# Appendix: Lifetime penalty of supply noise and ripple from a two-level model

A supply that spends equal times at two voltages, $V_0+s$ and $V_0-s$, has mean $V_0$ and root-mean-square (rms) noise $s$. If the oxide's damage rate grows as $\exp(gV)$, this noise divides the life by $\cosh(gs)$. This appendix derives that result and builds two general ones from it: the factor $\exp(g^2s^2/2)$ for Gaussian noise and the factor $I_0(ga)$ for a sinusoidal ripple of amplitude $a$, where $I_0$ is the modified Bessel function of the first kind and order zero.

## 1. Premises and conventions

The supply voltage is $V(t)=V_0+u(t)$, where $u$ has zero time average. Three premises define the ageing model.

1. The damage rate is quasi-static: at each instant it depends on the voltage at that instant, as $r(V)=r_0\,e^{g(V-V_0)}$ with constant $g>0$. This law is taken to hold at every voltage that the waveform visits.
2. Damage adds up, $D(t)=\int_0^t r(V(t'))\,dt'$, whatever the order of the voltages.
3. The oxide fails when $D$ reaches a fixed value $D_c$.

At the steady voltage $V_0$ the life is $\tau_0=D_c/r_0$. With noise, the mean damage rate is $r_0K$, where

$$K=\left\langle e^{gu}\right\rangle ,\qquad \tau=\frac{\tau_0}{K}. \tag{1}$$

The brackets denote the time average, and $K$ is the lifetime penalty. A constant voltage rise $\delta$ would multiply the rate by $e^{g\delta}$, so the rise that costs the same life is

$$\delta=\frac{\ln K}{g}. \tag{2}$$

For a waveform of period $T$, the damage at the end of each period is exactly $r_0K$ times the elapsed time. Since $D$ increases steadily, the true failure time and $\tau_0/K$ lie in the same period. They differ by less than $T$, and they coincide when $\tau_0/K$ is a whole number of periods.

The numbers refer to a model input-output oxide at $V_0=$ 3.3 V with switching noise of $s=$ 150 mV rms. The voltage acceleration is assumed to be $g=$ 6 V$^{-1}$, and the life at the steady voltage is assumed to be $\tau_0=$ 20 years. The penalty depends on $g$ and $s$ through the product

$$x=gs, \tag{3}$$

which is 0.900 here. The penalties and lives below are therefore results of this model.

## 2. The two-level supply

Let $u=+s$ during one half of each period and $u=-s$ during the other half. Equation (1) has two terms:

$$K_1=\tfrac12\left(e^{x}+e^{-x}\right)=\cosh x,\qquad \delta_1=\frac{\ln\cosh x}{g}. \tag{4}$$

The upper level is 3.45 V and the lower level is 3.15 V. Relative to the steady supply, the damage rate is 2.46 at the upper level and 0.407 at the lower level. Their mean is $K_1=$ 1.43. The life falls from 20 years to 14.0 years, as it would under a constant rise of 60.0 mV.

The penalty comes from the curvature of the exponential. The upper half-period adds $e^x-1$ to the relative rate, while the lower half-period saves $1-e^{-x}$. The difference, $e^x+e^{-x}-2$, is positive for every $x>0$. The mean voltage has not changed, yet the mean rate has risen.

The equivalent rise is smaller than the excursion itself: $\cosh x<e^x$ gives $\delta_1<s$. A steady supply at the upper level would divide the life by $e^x$ instead of $\cosh x$.

The same two terms show where the damage is done. The upper half-period contributes the fraction $e^x/(2\cosh x)$, which is 85.8 percent. Weighted by damage, the mean excursion is

$$\bar u_1=s\,\frac{e^x-e^{-x}}{e^x+e^{-x}}=s\tanh x, \tag{5}$$

or 107 mV.

## 3. From two levels to Gaussian noise

Now let the noise be the sum of $N$ two-level sources, each of amplitude $s/\sqrt N$. Source $j$, with $j=1,\dots,N$, is a square wave of period $T/2^{\,j-1}$, positive in its first half-period and negative in its second. During the common period $T$, the signs run through all $2^N$ combinations, and each combination lasts $T/2^N$. The cross terms in $\langle u^2\rangle$ therefore vanish, and the total rms noise is $\sqrt{N(s/\sqrt N)^2}=s$.

Because every combination has the same weight, the average of the product of exponentials is the product of their averages:

$$K_N=\left[\cosh\frac{x}{\sqrt N}\right]^N. \tag{6}$$

The case $N=1$ is equation (4). For large $N$, the expansion $\ln\cosh y=y^2/2-y^4/12+\dots$ with $y=x/\sqrt N$ gives

$$\ln K_N=\frac{x^2}{2}-\frac{x^4}{12N}+O(N^{-2}),\qquad \lim_{N\to\infty}K_N=e^{x^2/2}. \tag{7}$$

The penalty rises towards this limit as $N$ grows. To see this, write $f(v)=\ln\cosh\sqrt v$, so that $\ln K_N=Nf(x^2/N)$. Treating $N$ as continuous and setting $v=x^2/N$,

$$\frac{d\ln K_N}{dN}=f(v)-v f'(v),\qquad f'(v)=\frac{\tanh\sqrt v}{2\sqrt v}.$$

The function $\tanh y/y$ decreases for $y>0$, since its derivative has the sign of $y-\sinh y\cosh y$, which is negative. Hence $f(v)=\int_0^v f'(v')\,dv'>v f'(v)$, and the derivative of $\ln K_N$ is positive.

The limit agrees with a direct calculation for Gaussian noise. Suppose that over the life the fraction of time spent between $u$ and $u+du$ is $p(u)\,du$, with $p(u)=e^{-u^2/2s^2}/(s\sqrt{2\pi})$. Completing the square gives

$$e^{gu}p(u)=e^{g^2s^2/2}\,\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(u-gs^2)^2}{2s^2}\right]. \tag{8}$$

The Gaussian on the right has unit area, so integration over $u$ yields

$$K_G=e^{g^2s^2/2},\qquad \delta_G=\frac{gs^2}{2}. \tag{9}$$

For the model oxide, $K_G=$ 1.50 and $\delta_G=$ 67.5 mV. The life is 13.3 years.

Equation (8) also gives the distribution of damage over voltage. It is a Gaussian of unchanged width, centred at

$$\bar u_G=gs^2=2\delta_G, \tag{10}$$

which is 135 mV above the mean supply. Half of the damage is done above this voltage. The two-level counterpart is equation (5), whose expansion $s\tanh x=gs^2(1-x^2/3+\dots)$ starts with the same term.

## 4. Sinusoidal ripple as an average of two-level supplies

For a ripple $u=a\cos\theta$, the phase $\theta$ advances uniformly in time. The phases $\theta$ and $\theta+\pi$ have opposite excursions and equal weights. Each such pair is a two-level supply of amplitude $a|\cos\theta|$, so the penalty is the average of equation (4) over phase:

$$K_R=\frac1\pi\int_0^\pi\cosh(ga\cos\theta)\,d\theta. \tag{11}$$

Expanding the hyperbolic cosine and using

$$\frac1\pi\int_0^\pi\cos^{2n}\theta\,d\theta=\frac{(2n)!}{4^n(n!)^2}$$

gives

$$K_R=\sum_{n=0}^{\infty}\frac{1}{(n!)^2}\left(\frac{ga}{2}\right)^{2n}=I_0(ga),\qquad \delta_R=\frac{\ln I_0(ga)}{g}. \tag{12}$$

The ripple has rms value $a/\sqrt2$. To match the noise of 150 mV rms, its amplitude must be $a=\sqrt2\,s=$ 212 mV. Then $K_R=$ 1.45, and the equivalent constant rise is 61.7 mV.

## 5. Comparison at equal rms noise

With $a=\sqrt2\,s$, all three penalties can be written as series in $x^2/2$:

$$\cosh x=\sum_{n=0}^\infty\frac{(x^2/2)^n}{n!}\,\frac{1}{(2n-1)!!},\qquad
I_0(\sqrt2\,x)=\sum_{n=0}^\infty\frac{(x^2/2)^n}{n!}\,\frac{1}{n!},\qquad
e^{x^2/2}=\sum_{n=0}^\infty\frac{(x^2/2)^n}{n!}. \tag{13}$$

Here $(2n-1)!!=1\cdot3\cdots(2n-1)$, with the value 1 at $n=0$. The first series follows from $(2n)!=2^n\,n!\,(2n-1)!!$.

The terms with $n=0$ and $n=1$ are identical. For $n\ge2$ the inequalities $(2n-1)!!>n!>1$ hold, because $2k-1>k$ for each factor with $k\ge2$. Therefore, for every $x>0$,

$$\cosh(gs)<I_0(\sqrt2\,gs)<e^{g^2s^2/2}. \tag{14}$$

The logarithms show how the equivalent voltage rises separate:

$$\delta_1=\frac{gs^2}{2}-\frac{g^3s^4}{12}+\dots,\qquad
\delta_R=\frac{gs^2}{2}-\frac{g^3s^4}{16}+\dots,\qquad
\delta_G=\frac{gs^2}{2}. \tag{15}$$

For these three waveforms, the rms value alone fixes the rise to second order in $s$, and the shape enters at fourth order.

The separation of the equivalent rises in equation (15) is plotted here from the full expressions for $\delta_1$, $\delta_R$ and $\delta_G$, against the rms noise $s$ at fixed $g=$ 6 V$^{-1}$. The three curves start out together and fan apart as the noise grows, with Gaussian noise highest and the two-level supply lowest. At the model oxide's 150 mV, marked by the vertical line, these two differ by only 7.5 mV.

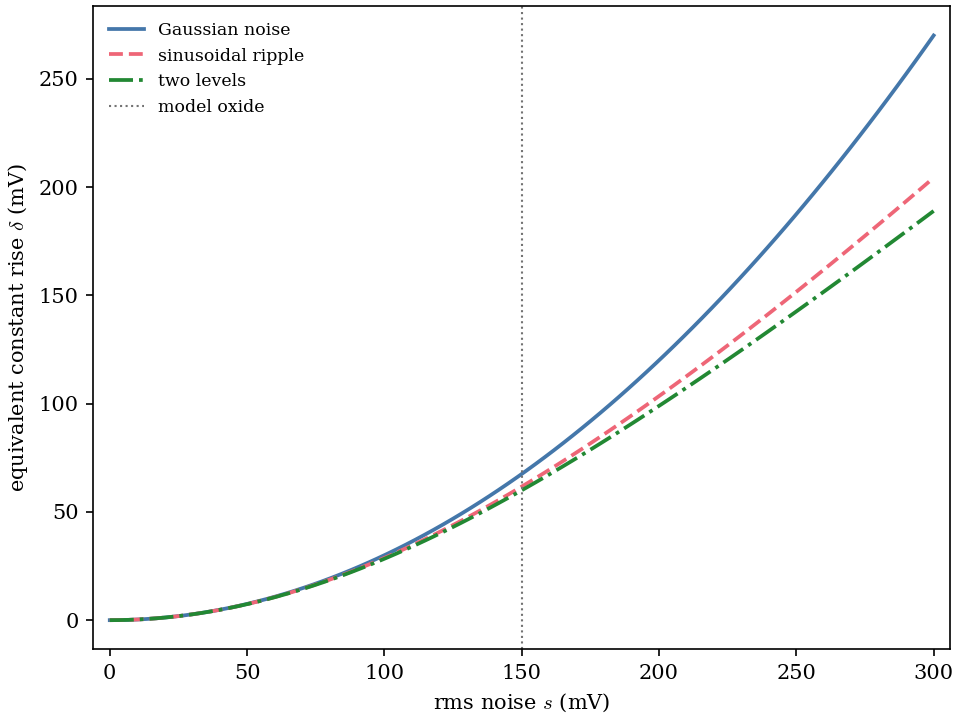

| Supply with the same mean and rms noise | Penalty $K$ | Equivalent rise (mV) | Life (years) |
|---|---:|---:|---:|
| Two levels, $N=1$ | 1.433 | 59.97 | 13.96 |
| Two sources, $N=2$ | 1.463 | 63.38 | 13.67 |
| Four sources, $N=4$ | 1.480 | 65.34 | 13.51 |
| Eight sources, $N=8$ | 1.489 | 66.39 | 13.43 |
| Gaussian noise | 1.499 | 67.50 | 13.34 |
| Sinusoidal ripple | 1.448 | 61.69 | 13.81 |

The two-level model accounts for 88.8 percent of the Gaussian voltage rise. 

## 6. From a lifetime allowance to a noise limit

The formulas can be inverted to set a noise limit. If the life may be divided by at most $K_b>1$, the largest permitted rms values are

$$s_1=\frac{\operatorname{arcosh}K_b}{g},\qquad
s_R=\frac{y_b}{\sqrt2\,g}\ \text{ with }\ I_0(y_b)=K_b,\qquad
s_G=\frac{\sqrt{2\ln K_b}}{g} \tag{16}$$

for the two-level supply, the ripple and Gaussian noise respectively. Each penalty increases with $s$, so the order in equation (14) is reversed for the limits: $s_G<s_R<s_1$.

For an allowance of $K_b=$ 1.25, the limits are 116 mV for two levels, 114 mV for the ripple and 111 mV for Gaussian noise. The stated noise of 150 mV exceeds all three. Under the assumed acceleration, the supply must be made quieter or its mean voltage lowered.

If the mean is lowered while the Gaussian noise stays the same, the penalty $K_G$ is unchanged and the rate falls by the factor $e^{-g\Delta}$ for a reduction $\Delta$. The allowance is met when $K_Ge^{-g\Delta}=K_b$, which gives

$$\Delta=\frac{gs^2}{2}-\frac{\ln K_b}{g}. \tag{17}$$

This is 30.3 mV for the model oxide. Setting $K_b=1$ recovers the full life $\tau_0$ and requires a reduction of $gs^2/2$, the constant voltage rise to which the Gaussian noise is equivalent.